Rescaling of Zernike coefficients when the numerical aperture is reduced

STATEMENT

Let the wavefront error of a projection lens with numerical aperture NA be the finite sum

W(ρ,θ) = Σ_m Σ_k R(k,m;ρ) [a(k,m) cos mθ + b(k,m) sin mθ],   (1)

where 0 ≤ ρ ≤ 1 is the pupil radius divided by its edge value, m = 0, 1, 2, … is the azimuthal order, and the degree k runs through m, m+2, m+4, … up to a finite highest degree. For m = 0 the sine term is absent. The radial polynomials are the unnormalised ones: for n ≥ m with n−m even,

R(n,m;x) = Σ_s (−1)^s (n−s)! / [s! ((n+m)/2−s)! ((n−m)/2−s)!] · x^(n−2s),   (2)

with s = 0, 1, …, (n−m)/2. For m > n, R(n,m;x) is defined as zero.

A concentric circular stop reduces the aperture to NA′ = ε NA, with 0 < ε ≤ 1. The coefficients of the expansion over the smaller pupil, whose edge is again placed at radius 1, are

a′(n,m) = Σ_k a(k,m) K(k,n;ε),   k = n, n+2, n+4, …,   (3)

K(k,n;ε) = R(k,n;ε) − R(k,n+2;ε).   (4)

The sine coefficients b obey the same rule. In (4) the second index of R is n or n+2, whatever the azimuthal order m of the aberration. The factor K therefore does not depend on m.

PREMISES FROM OPTICS

The image-side medium has refractive index 1. The pupil coordinate is ρ = sin α / NA, where α is the angle between a ray and the optical axis in image space. The stop leaves the phase of the transmitted light unchanged, and W is referred to the same image point before and after stopping down.

A ray at angle α has the new coordinate ρ′ = sin α / NA′. Its old coordinate is ρ = ερ′, and its wavefront error is the same in both descriptions. Hence

W′(ρ′,θ) = W(ερ′,θ).   (5)

The azimuth is unchanged, so the task reduces to expanding R(k,m;ερ) in the polynomials R(n,m;ρ) of the same m.

PROOF

Step 1. A derivative form of the radial polynomials.

Put t = ρ², p = (n−m)/2 and q = (n+m)/2, so that p + q = n and q ≥ p. Then

R(n,m;ρ) = t^(−m/2) (1/p!) (d/dt)^p [t^q (t−1)^p].   (6)

To verify this, expand (t−1)^p by the binomial theorem. The bracket becomes the sum over s of (−1)^s p!/[s!(p−s)!] t^(n−s). Differentiating t^(n−s) p times gives (n−s)!/(q−s)! · t^(q−s) for s ≤ q, which covers every s in the sum because p ≤ q. The factor t^(−m/2) changes the power to t^(n/2−s) = ρ^(n−2s), and the coefficients are those of (2).

Equation (6) also fixes the normalisation. At t = 1 a term of the product rule survives when all p derivatives act on (t−1)^p. That term equals p!, so R(n,m;1) = 1.

Step 2. The moments.

Let l ≥ m be an integer with l−m even, and define

M(l,n,m) = ∫₀¹ ρ^l R(n,m;ρ) ρ dρ.

With ρ dρ = dt/2, i = (l−m)/2 and (6),

M = (1/(2 p!)) ∫₀¹ t^i (d/dt)^p [t^q (t−1)^p] dt.

Integrate by parts p times. Each boundary term contains a derivative of t^q (t−1)^p of order at most p−1. This vanishes at t = 1, a zero of order p, and at t = 0, a zero of order q ≥ p. The other factor is a derivative of the polynomial t^i and stays finite. Therefore

M = ((−1)^p/(2 p!)) ∫₀¹ [(d/dt)^p t^i] t^q (t−1)^p dt.

If i < p, which means l < n, the derivative of t^i is zero and so is M. If i ≥ p, the derivative is i!/(i−p)! · t^(i−p), and (−1)^p (t−1)^p = (1−t)^p. The beta integral

∫₀¹ t^(i−p+q) (1−t)^p dt = (i−p+q)! p!/(i+q+1)!

then applies. Since i−p = (l−n)/2, i−p+q = (l+m)/2 and i+q = (l+n)/2, the result is

M(l,n,m) = ((l−m)/2)! ((l+m)/2)! / [2 ((l−n)/2)! ((l+n)/2+1)!] for l ≥ n,
M(l,n,m) = 0 for l < n.   (7)

Step 3. Orthogonality.

Take two polynomials of the same m with degrees n″ < n. The powers in R(n″,m;ρ) lie between m and n″ and are all below n, so by (7) the integral of R(n″,m;ρ) R(n,m;ρ) ρ vanishes. For equal degrees the leading power of one factor contributes, and its coefficient in (2) is n!/(p! q!). Equation (7) with l = n gives p! q!/[2 (n+1)!]. The product is

∫₀¹ R(n,m;ρ)² ρ dρ = 1/(2(n+1)).   (8)

Step 4. Projection of the scaled polynomial.

R(k,m;ερ) is a combination of the powers ρ^m, ρ^(m+2), …, ρ^k. The polynomials R(n,m;ρ) with n = m, m+2, …, k have these same degrees as leading powers, with nonzero leading coefficients. They therefore form a basis of the same space, and the expansion of R(k,m;ερ) is a finite sum. By Step 3 its coefficient on R(n,m;ρ) is

C = 2(n+1) ∫₀¹ R(k,m;ερ) R(n,m;ρ) ρ dρ.

Insert (2) for the first factor and put l = k−2s. Each term contains M(l,n,m), which is zero unless l ≥ n, so s runs from 0 to (k−n)/2:

C = 2(n+1) Σ_s (−1)^s (k−s)! / [s! ((k+m)/2−s)! ((k−m)/2−s)!] · ε^(k−2s) M(k−2s,n,m).

In (7) the numerator factorials are those of (l−m)/2 = (k−m)/2−s and (l+m)/2 = (k+m)/2−s. They cancel the two factorials containing m in the denominator. What remains is

C = (n+1) Σ_s (−1)^s (k−s)! / [s! ((k−n)/2−s)! ((k+n)/2+1−s)!] · ε^(k−2s).   (9)

The azimuthal order has dropped out.

Step 5. Identification with a difference of two radial polynomials.

For a fixed s write u = (k−n)/2−s and v = (k+n)/2−s. By (2), the coefficient of ε^(k−2s) in R(k,n;ε) is (−1)^s (k−s)!/s! times 1/(v! u!).

In R(k,n+2;ε) the index n is replaced by n+2, which turns v into v+1 and u into u−1. Its coefficient has the same prefactor times 1/[(v+1)! (u−1)!] for u ≥ 1. For u = 0 that power is absent, and the second term is zero. In both cases the difference is

1/(v! u!) − u/[(v+1)! u!] = (v+1−u)/[(v+1)! u!] = (n+1)/[(v+1)! u!],

because v−u = n. This is the corresponding term of (9). Hence C = K(k,n;ε), and

R(k,m;ερ) = Σ_n K(k,n;ε) R(n,m;ρ),   n = m, m+2, …, k.   (10)

Step 6. The coefficients of the stopped pupil.

Substitute (10) into (1) at radius ερ and exchange the order of the finite sums. The factor multiplying R(n,m;ρ) cos mθ is Σ_k a(k,m) K(k,n;ε), and the sine terms have the same form with b. The expansion is unique: integration over θ against cos mθ or sin mθ isolates one azimuthal family, and Step 3 isolates one degree within it. This proves (3) and (4).

CONSEQUENCES

Direction of mixing. The sum in (3) starts at k = n, so a coefficient feeds its own degree and lower degrees of the same azimuthal order. Its own degree receives the factor K(n,n;ε) = R(n,n;ε) = ε^n. For example, K(4,2;ε) = R(4,2;ε) − R(4,4;ε) = 3ε⁴ − 3ε².

Unchanged pupil. At ε = 1 every nonzero radial polynomial equals 1. Then K(n,n;1) = 1 and K(k,n;1) = 0 for k > n, so (3) returns the original coefficients.

Edge value. Summed over n = m, m+2, …, k, the differences in (4) telescope to R(k,m;ε). For a wavefront with m = 0, the sum of all a′(n,0) is therefore the original wavefront error at radius ε.

Root-mean-square error. For m = 0 the average over the pupil area is 2∫₀¹ (…) ρ dρ. The mean of W is a(0,0), and (8) gives the variance

σ² = Σ_n a(n,0)²/(n+1),   n = 2, 4, 6, …   (11)

Normalised coefficients. Suppose each expansion function is scaled to unit mean square over the pupil. The scale factor is √(n+1) for m = 0 and √(2(n+1)) for m > 0. The new coefficients α are the old ones divided by this factor, and (3) becomes

α′(n,m) = Σ_k √((k+1)/(n+1)) K(k,n;ε) α(k,m).

NUMERICAL ILLUSTRATION

A model ArF dry lens is stopped down from NA = 0.93 to NA′ = 0.75, so ε = 0.8065. Its wavefront over the full pupil is rotationally symmetric, with assumed coefficients a(4,0) = 1.0 nm, a(6,0) = −0.8 nm and a(8,0) = 0.5 nm. All other coefficients are zero. The coefficients are lengths, and the wavelength does not enter (3).

Factors from (4):

n = 0: K(4,0) = -0.1051, K(6,0) = 0.0479, K(8,0) = 0.0622
n = 2: K(4,2) = -0.6822, K(6,2) = 0.0334, K(8,2) = 0.2091
n = 4: K(4,4) = 0.4230, K(6,4) = -0.7394, K(8,4) = 0.2947
n = 6: K(6,6) = 0.2751, K(8,6) = -0.6733
n = 8: K(8,8) = 0.1789

Coefficients over the stopped pupil from (3):

a′(0,0) = -0.1123 nm
a′(2,0) = -0.6043 nm
a′(4,0) = 1.1619 nm
a′(6,0) = -0.5567 nm
a′(8,0) = 0.0895 nm

Their sum is -0.0220 nm, which equals the original wavefront error at ρ = ε, as the telescoping sum requires.

The degree-4 coefficient has grown, although its own factor ε⁴ is below 1. Its three contributions, from degrees 4, 6 and 8, are 0.4230 nm, 0.5915 nm and 0.1473 nm, all of the same sign.

The rescaling (3) is applied here to the same wavefront for a varying NA′, with the full aperture NA = 0.93 and the original coefficients held fixed. The degree-4 coefficient has its maximum close to the NA′ of the example and falls towards zero at small apertures. The degree-2 coefficient, absent over the full pupil, is negative at every reduced aperture shown.

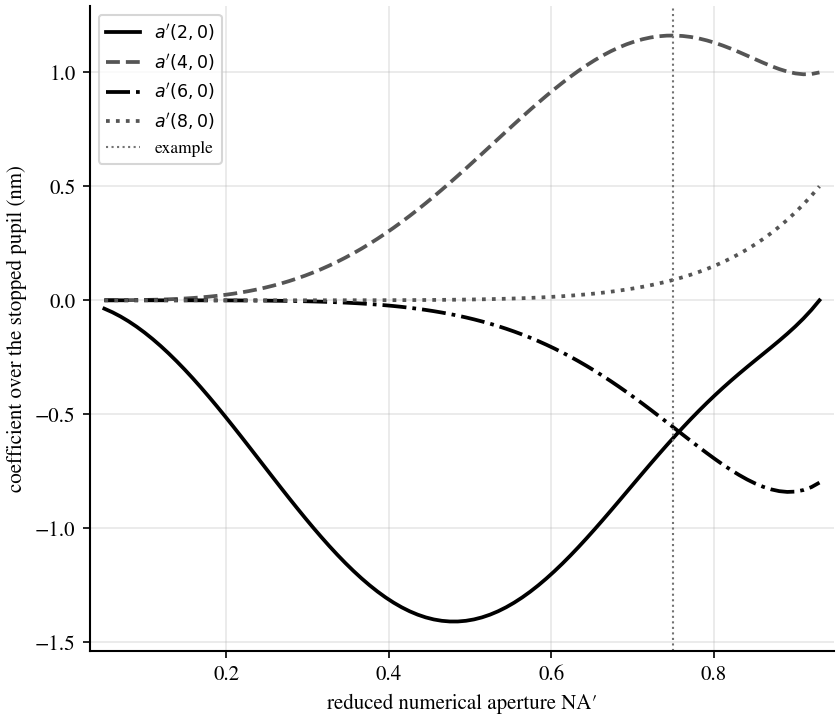

By (11) the root-mean-square error rises from 0.565 nm over the full pupil to 0.661 nm over the stopped pupil. Without the new degree-2 term the latter value would be 0.561 nm, below the full-pupil value. In this model the rise is therefore due to the degree-2 term that the rescaling creates.